# Free ring rotation in a model of ferrocene vapour

## Problem

Model ferrocene, $\mathrm{Fe(C_5H_5)_2}$, as two rigid, planar, regular pentagonal rings with radial C–H bonds, perpendicular to a common axis, with the iron atom midway between them. Assume distances from the axis of $r_\mathrm{C}$ = 1.2 Å for carbon and $r_\mathrm{H}$ = 2.3 Å for hydrogen, a ring–iron distance $d$ = 1.7 Å, and no torsional potential. The ring atoms are $^{12}\mathrm{C}$ and $^{1}\mathrm{H}$, with $m_\mathrm{C}$ = 12 amu and $m_\mathrm{H}$ = 1.008 amu. The vapour is an ideal gas at $T$ = 600 K; treat its overall rotation classically.

For this model, find the symmetry number, the internal rotor's partition function, molar energy, heat capacity and entropy, and the full rotational partition function.

## Solution

**The moment of inertia is a reduced one.** One ring has the axial moment

$I_r=5(m_\mathrm{C}r_\mathrm{C}^2+m_\mathrm{H}r_\mathrm{H}^2)$ = 113 amu Å².

Its moment about any in-plane axis through its centre is $I_r/2$. The molecule's transverse moment is therefore independent of the torsion angle $\alpha=\varphi_1-\varphi_2$, the difference of the ring angles:

$I_\perp=I_r+10(m_\mathrm{C}+m_\mathrm{H})d^2$ = 489 amu Å².

Let the rings carry axial angular momenta $\hbar k_1$ and $\hbar k_2$, with integer $k_i$ because a full turn of either ring leaves the wavefunction unchanged. Put $K=k_1+k_2$ and $m=(k_1-k_2)/2$; then $\hbar m$ is conjugate to $\alpha$. The axial energy $\hbar^2(k_1^2+k_2^2)/2I_r$ separates because $k_1^2+k_2^2=K^2/2+2m^2$. With total angular momentum quantum number $J\ge|K|$ and degeneracy $2J+1$,

$$E=B[J(J+1)-K^2]+AK^2+Fm^2,$$

$$B=\frac{\hbar^2}{2I_\perp},\qquad A=\frac{\hbar^2}{4I_r},\qquad F=\frac{\hbar^2}{2I},\qquad I=\frac{I_r}{2}.$$

Thus $I$ = 9.39 × 10⁻⁴⁶ kg m² and $F$ = 5.92 × 10⁻²⁴ J. With $k_BT$ = 8.28 × 10⁻²¹ J, the ratio $x=F/k_BT$ is 7.15 × 10⁻⁴.

**The sum over $m$ remembers $K$.** By its definition, $m$ is an integer for even $K$ and a half-integer for odd $K$. Poisson's summation formula, with the Gaussian transform $\int_{-\infty}^{\infty} e^{-xm^2+im\theta}\,dm=\sqrt{\pi/x}\,e^{-\theta^2/4x}$, covers both cases:

$$G(\theta)\equiv\sum_m e^{-xm^2+im\theta}=\sqrt{\frac{\pi}{x}}\sum_{n=-\infty}^{\infty}(-1)^{nK}e^{-(\theta-2\pi n)^2/4x}.$$

The plain Boltzmann sum is $G(0)$.

**The symmetry number counts feasible permutations.** These are the permutations of identical nuclei that the model's motions, overall rotation and torsion, can produce. Each ring has five equivalent positions, and turning the molecule end over end exchanges the rings:

$\sigma=2\cdot5\cdot5$ = 50.

At any fixed $\alpha$, rigid rotations supply $\sigma_\mathrm{ext}=10$ of these, leaving $\sigma_\mathrm{int}=\sigma/\sigma_\mathrm{ext}=5$. Turning both rings together is an overall rotation, so the second ring brings no further factor to $\sigma_\mathrm{int}$.

The same count for models with free threefold tops gives $2\cdot3^2=18$ for two identical coaxial tops (ethane), $2\cdot3=6$ for one top on the twofold axis of a planar frame (toluene), and $12\cdot3^4$ = 972 for four tops on a tetrahedral frame (neopentane).

**Division by $\sigma$ comes from a projector.** By the symmetrisation postulate, a feasible permutation $P$ multiplies an allowed state by $\chi_P=\pm1$, the sign of its permutation of the protons. The projector onto allowed states is $\sigma^{-1}\sum_P\chi_PP$, so

$$q_\mathrm{rot}=\frac1\sigma\sum_P\chi_P\,w_P\,\mathrm{Tr}\left(Pe^{-H/k_BT}\right).$$

Here $H$ is the rotational Hamiltonian and the trace runs over spatial states. By convention the total nuclear-spin degeneracy is divided out: $w_P$ is the spin trace of $P$ over that degeneracy. Hence $w_P=1$ for the identity and $w_P\le1$ otherwise.

Of the other permutations, 25 turn the axis over and 4 rotate the molecule rigidly about it. Their traces vanish for classical overall rotation, since they change the orientation. The remaining 20 shift the ring angles by unequal amounts $\theta_1,\theta_2$, multiplying a state by $e^{iK(\theta_1+\theta_2)/2}e^{im\theta}$ with $\theta=\theta_1-\theta_2$. Their traces contain $G(\theta)$, with $\theta$ at least $2\pi/5$ from every multiple of $2\pi$. The largest exponential in that series is at most $e^{-\pi^2/25x}$.

**Two sets of exponentials are dropped.** The identity term gives the internal factor

$$\frac{G(0)}{\sigma_\mathrm{int}}=\frac1{\sigma_\mathrm{int}}\sqrt{\frac{\pi k_BT}{F}}\left[1+2\sum_{n=1}^\infty(-1)^{nK}e^{-\pi^2n^2k_BT/F}\right],$$

with all signs positive for integer $m$. The bracket's first exponent has magnitude $\pi^2/x$ = 1.38 × 10⁴, while the permutation terms have $\pi^2/25x$ = 552. The latter sets the stricter condition, $k_BT\gg\sigma_\mathrm{int}^2F/\pi^2$. Both sets are negligible here, so the parity of $K$ drops out and

$$q_\mathrm{int}=\frac1{\sigma_\mathrm{int}}\sqrt{\frac\pi x}=\frac{\sqrt{8\pi^3Ik_BT}}{\sigma_\mathrm{int}h}.$$

The numerator is 4.39 × 10⁻³² J s, the same unit as $h$, giving $q_\mathrm{int}$ = 13.3.

The internal partition function is plotted against temperature at fixed $F$ = 5.92 × 10⁻²⁴ J, comparing the classical $\sqrt{\pi/x}/\sigma_\mathrm{int}$ with the identity term $G(0)/\sigma_\mathrm{int}$ for even and odd $K$, and with the Boltzmann sum over $m=0,\pm5,\ldots$, the $K=0$ states unchanged by a fifth of a turn of either ring. The even and odd curves merge first, while the restricted sum, which includes permutation terms, joins them only at a few times $\sigma_\mathrm{int}^2F/\pi^2k_B$ = 1.1 K. At the vapour's 600 K all four are indistinguishable.

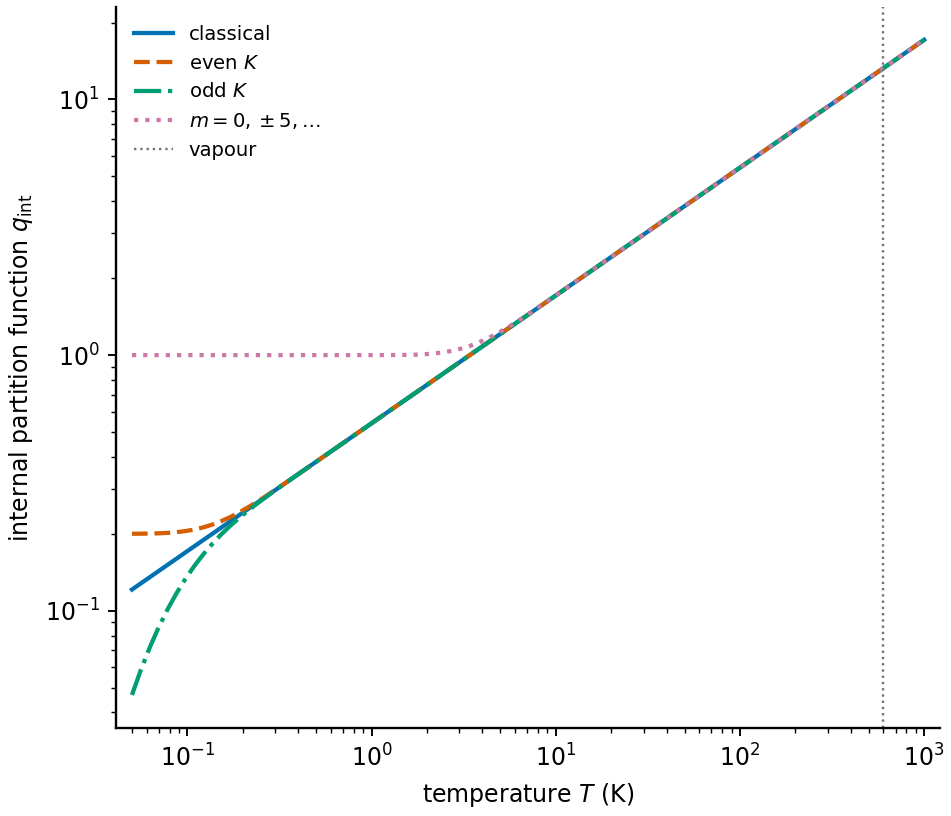

**The symmetry number enters the entropy and cancels from the energy.** Since $q_\mathrm{int}\propto T^{1/2}$, the molar contributions, with energy measured from $m=0$, are

- $U=RT^2\,d\ln q_\mathrm{int}/dT=RT/2$ = 2.49 kJ/mol;
- $C_V=dU/dT=R/2$ = 4.16 J/(mol K), or $k_B/2$ per molecule;
- $S=R\ln q_\mathrm{int}+U/T=R(\ln q_\mathrm{int}+\tfrac12)$ = 25.6 J/(mol K).

Omitting $\sigma_\mathrm{int}$ would raise $S$ by $R\ln5$ = 13.4 J/(mol K).

**The rest of $\sigma$ belongs to overall rotation.** Classically, the sums over $J$ and $K$ become integrals:

$$q_\mathrm{ext}=\frac1{\sigma_\mathrm{ext}}\int_{-\infty}^{\infty}dK\,e^{-AK^2/k_BT}\int_{|K|}^\infty2J\,e^{-B(J^2-K^2)/k_BT}dJ=\frac{k_BT}{\sigma_\mathrm{ext}B}\sqrt{\frac{\pi k_BT}{A}}.$$

With $A$ = 1.48 × 10⁻²⁴ J and $B$ = 6.85 × 10⁻²⁵ J, this is $q_\mathrm{ext}$ = 1.60 × 10⁵. The model's full rotational partition function, containing $\sigma=\sigma_\mathrm{ext}\sigma_\mathrm{int}$ once, is

$q_\mathrm{rot}=q_\mathrm{ext}\,q_\mathrm{int}$ = 2.13 × 10⁶.